# Receding precipitate front in an aluminium-supersaturated silicon layer

## Problem

A silicon layer occupies $-L<x<0$ and joins a thick silicon substrate at $x=0$. The layer holds more aluminium than its solid solubility, and the excess has precipitated before the anneal starts at $t=0$. The substrate contains no aluminium at $t=0$. Layer and substrate contain the same uniform density $N_D$ of donors.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Anneal temperature | – | 1100 °C | given |
| Anneal time | $t$ | 7200 s | given |
| Layer thickness | $L$ | 800 nm | given |
| Total aluminium density in the layer | $C_T$ | 10²⁰ cm⁻³ | given |
| Donor density | $N_D$ | 10¹⁶ cm⁻³ | given |
| Dissolved density in equilibrium with precipitates | $C_s$ | 2 × 10¹⁹ cm⁻³ | assumed for the model |
| Diffusivity of dissolved aluminium | $D$ | 10⁻¹² cm²/s | assumed for the model |

The temperature enters through the assumed $C_s$ and $D$. Use these premises:

- Precipitates are immobile and keep the dissolved density at $C_s$ wherever they remain.
- Dissolved aluminium has the same constant $D$ in layer and substrate, and the interface $x=0$ is no barrier to it.
- The outer face $x=-L$ is impermeable, and the substrate is treated as semi-infinite.
- Each dissolved aluminium atom is one acceptor, precipitated aluminium is electrically inactive, and the donors stay in place.

Find:

(a) the equation that fixes the recession of the precipitate edge;
(b) the distance by which the edge has receded after the anneal;
(c) the dissolved density at $x=0$ and the aluminium dose that has entered the substrate;
(d) the junction depth $x_j$, defined by $C(x_j,t)=N_D$;
(e) the time at which the last precipitates vanish.

## Solution

### (a) Equation for the front

Let the precipitate edge be at $x=-s(t)$, with $s(0)=0$. To its left the dissolved density is uniform at $C_s$. The flux there is zero, so the total density stays at $C_T$ and the condition at the impermeable face is met. The layer therefore acts as a half-space as long as $s<L$.

To the right of the edge all aluminium is dissolved, and

$$\frac{\partial C}{\partial t}=D\frac{\partial^{2}C}{\partial x^{2}},\qquad C(-s,t)=C_s,\qquad C(\infty,t)=0 .$$

A solution that vanishes for $x>0$ as $t\to0$ is

$$C(x,t)=A\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

For $C(-s,t)$ to be constant in time, the argument at the edge must be constant. Hence

$$s=2p\sqrt{Dt},$$

with a dimensionless number $p>0$. Since $\operatorname{erfc}(-p)=1+\operatorname{erf}p$, the edge condition gives

$$A=\frac{C_s}{1+\operatorname{erf}p}.$$

When the edge recedes by $ds$, the total density just behind it drops from $C_T$ to $C_s$. The released amount $(C_T-C_s)\,ds$ per unit area must be carried away by diffusion towards positive $x$:

$$(C_T-C_s)\frac{ds}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=-s^+}.$$

The two sides follow from

$$\frac{ds}{dt}=p\sqrt{\frac{D}{t}},\qquad
-D\left.\frac{\partial C}{\partial x}\right|_{x=-s^+}=A\sqrt{\frac{D}{\pi t}}\;e^{-p^2}.$$

The factor $\sqrt{D/t}$ cancels. Inserting $A$ gives

$$\boxed{\sqrt{\pi}\,p\,e^{p^2}\left(1+\operatorname{erf}p\right)=\frac{C_s}{C_T-C_s}}$$

Call the left side $F(p)$. It is a product of positive increasing factors for $p>0$ and runs from zero to infinity, so there is one positive root for every $C_T>C_s>0$. The density $C$ decreases with $x$, so it lies below $C_s$ everywhere to the right of the edge, and no new precipitates are called for there.

### (b) Recession after the anneal

The right side of the boxed equation is

$C_s/(C_T-C_s)$ = (2 × 10¹⁹ cm⁻³)/(8.00 × 10¹⁹ cm⁻³) = 0.250.

Two trial values enclose the root: $F$(0.12) = 0.245 lies below this ratio and $F$(0.13) = 0.269 lies above it. Numerical refinement gives

$p$ = 0.1222.

The diffusion length scale is

$2\sqrt{Dt}$ = 1.70 × 10⁻⁴ cm = 1700 nm.

The edge has therefore receded by

$s=2p\sqrt{Dt}$ = (0.1222)(1700 nm) = **207 nm**.

This is less than $L$ = 800 nm, so precipitates remain and the half-space solution applies.

### (c) Interface density and dose

At $x=0$ the complementary error function is unity, so the dissolved density there is constant in time:

$C(0,t)=A=C_s/(1+\operatorname{erf}p)$ = (2 × 10¹⁹ cm⁻³)/1.137 = **1.76 × 10¹⁹ cm⁻³**.

It is lower than $C_s$ because the precipitates have withdrawn from the interface.

The dose in the substrate is the integral of the profile over $x>0$. With $\int_0^\infty\operatorname{erfc}\eta\,d\eta=1/\sqrt\pi$,

$$Q=\int_0^\infty C\,dx=\frac{A}{\sqrt\pi}\,\bigl(2\sqrt{Dt}\bigr) .$$

Numerically,

$Q$ = (1.76 × 10¹⁹ cm⁻³)(1.70 × 10⁻⁴ cm)/$\sqrt\pi$ = **1.68 × 10¹⁵ cm⁻²**.

**Check by conservation.** The strip $-s<x<0$ initially held $C_Ts$ per unit area, and no aluminium has entered it from the left. All aluminium now found at $x>-s$ must add up to this amount. Integration by parts gives

$$\int_{-p}^{\infty}\operatorname{erfc}\eta\,d\eta=\frac{e^{-p^2}}{\sqrt\pi}+p\,(1+\operatorname{erf}p),$$

and therefore

$$\int_{-s}^{\infty}C\,dx=2\sqrt{Dt}\left[\frac{A\,e^{-p^2}}{\sqrt\pi}+pC_s\right]
=2\sqrt{Dt}\,\bigl[p(C_T-C_s)+pC_s\bigr]=C_Ts .$$

Here $C_Ts$ = 2.07 × 10¹⁵ cm⁻². Of this, $Q$ is in the substrate, and the remaining 3.90 × 10¹⁴ cm⁻² is dissolved in the precipitate-free strip of the layer.

### (d) Junction depth

Setting $C(x_j,t)=N_D$ gives

$$\operatorname{erfc}\!\left(\frac{x_j}{2\sqrt{Dt}}\right)=\frac{N_D}{A}.$$

The ratio is

$N_D/A$ = (10¹⁶ cm⁻³)/(1.76 × 10¹⁹ cm⁻³) = 5.69 × 10⁻⁴.

The inverse complementary error function of this ratio is 2.437, so

$x_j$ = (2.437)(1700 nm) = **4140 nm**,

measured from the original interface into the substrate.

### (e) Exhaustion of the precipitates

The last precipitates vanish when the edge reaches the outer face. Setting $s=L$ gives

$$t_L=\frac{L^{2}}{4p^{2}D}.$$

Numerically,

$t_L$ = **1.07 × 10⁵ s**.

Up to $t_L$ the density at $x=0$ keeps the value found in (c), and the dose grows as $\sqrt t$. After $t_L$ no region is held at $C_s$, and the boundary condition used in (a) no longer applies.

How can the dissolved density at the interface stay constant while the precipitate edge recedes? The plot shows the dissolved profile at a quarter of the anneal time, at the full anneal time and at four times it, with $C_T$ = 10²⁰ cm⁻³, $C_s$ = 2 × 10¹⁹ cm⁻³ and $D$ = 10⁻¹² cm²/s held fixed. The plateau at $C_s$ shortens and the profile spreads deeper into the substrate, but all three curves cross $x=0$ at the same density $A$, because the edge recession and the diffusion length both grow as $\sqrt t$.

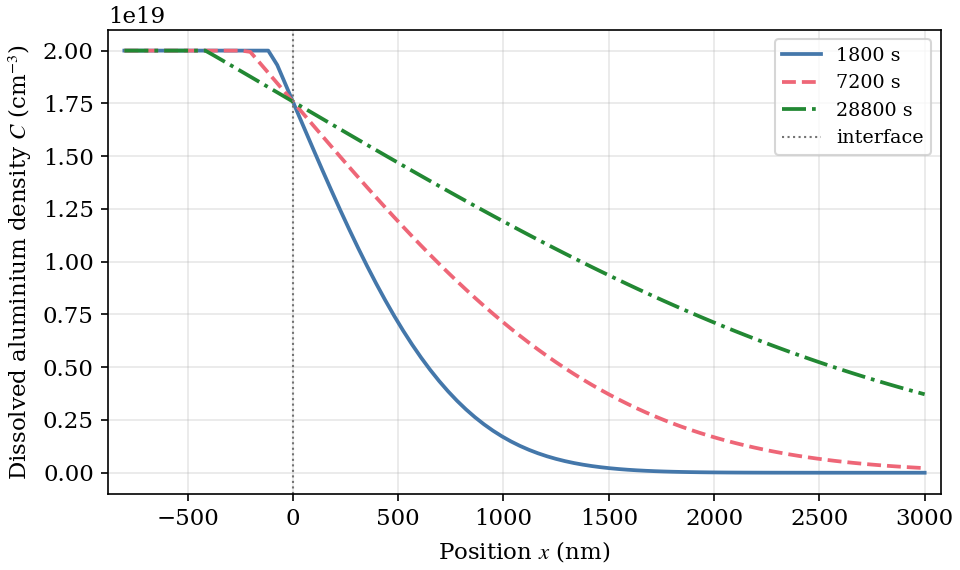

## Results

| Quantity | Value for the model |
|---|---|
| Front parameter $p$ | 0.1222 |
| Recession $s$ | 207 nm |
| Dissolved density at $x=0$ | 1.76 × 10¹⁹ cm⁻³ |
| Dose in the substrate $Q$ | 1.68 × 10¹⁵ cm⁻² |
| Junction depth $x_j$ | 4140 nm |
| Exhaustion time $t_L$ | 1.07 × 10⁵ s |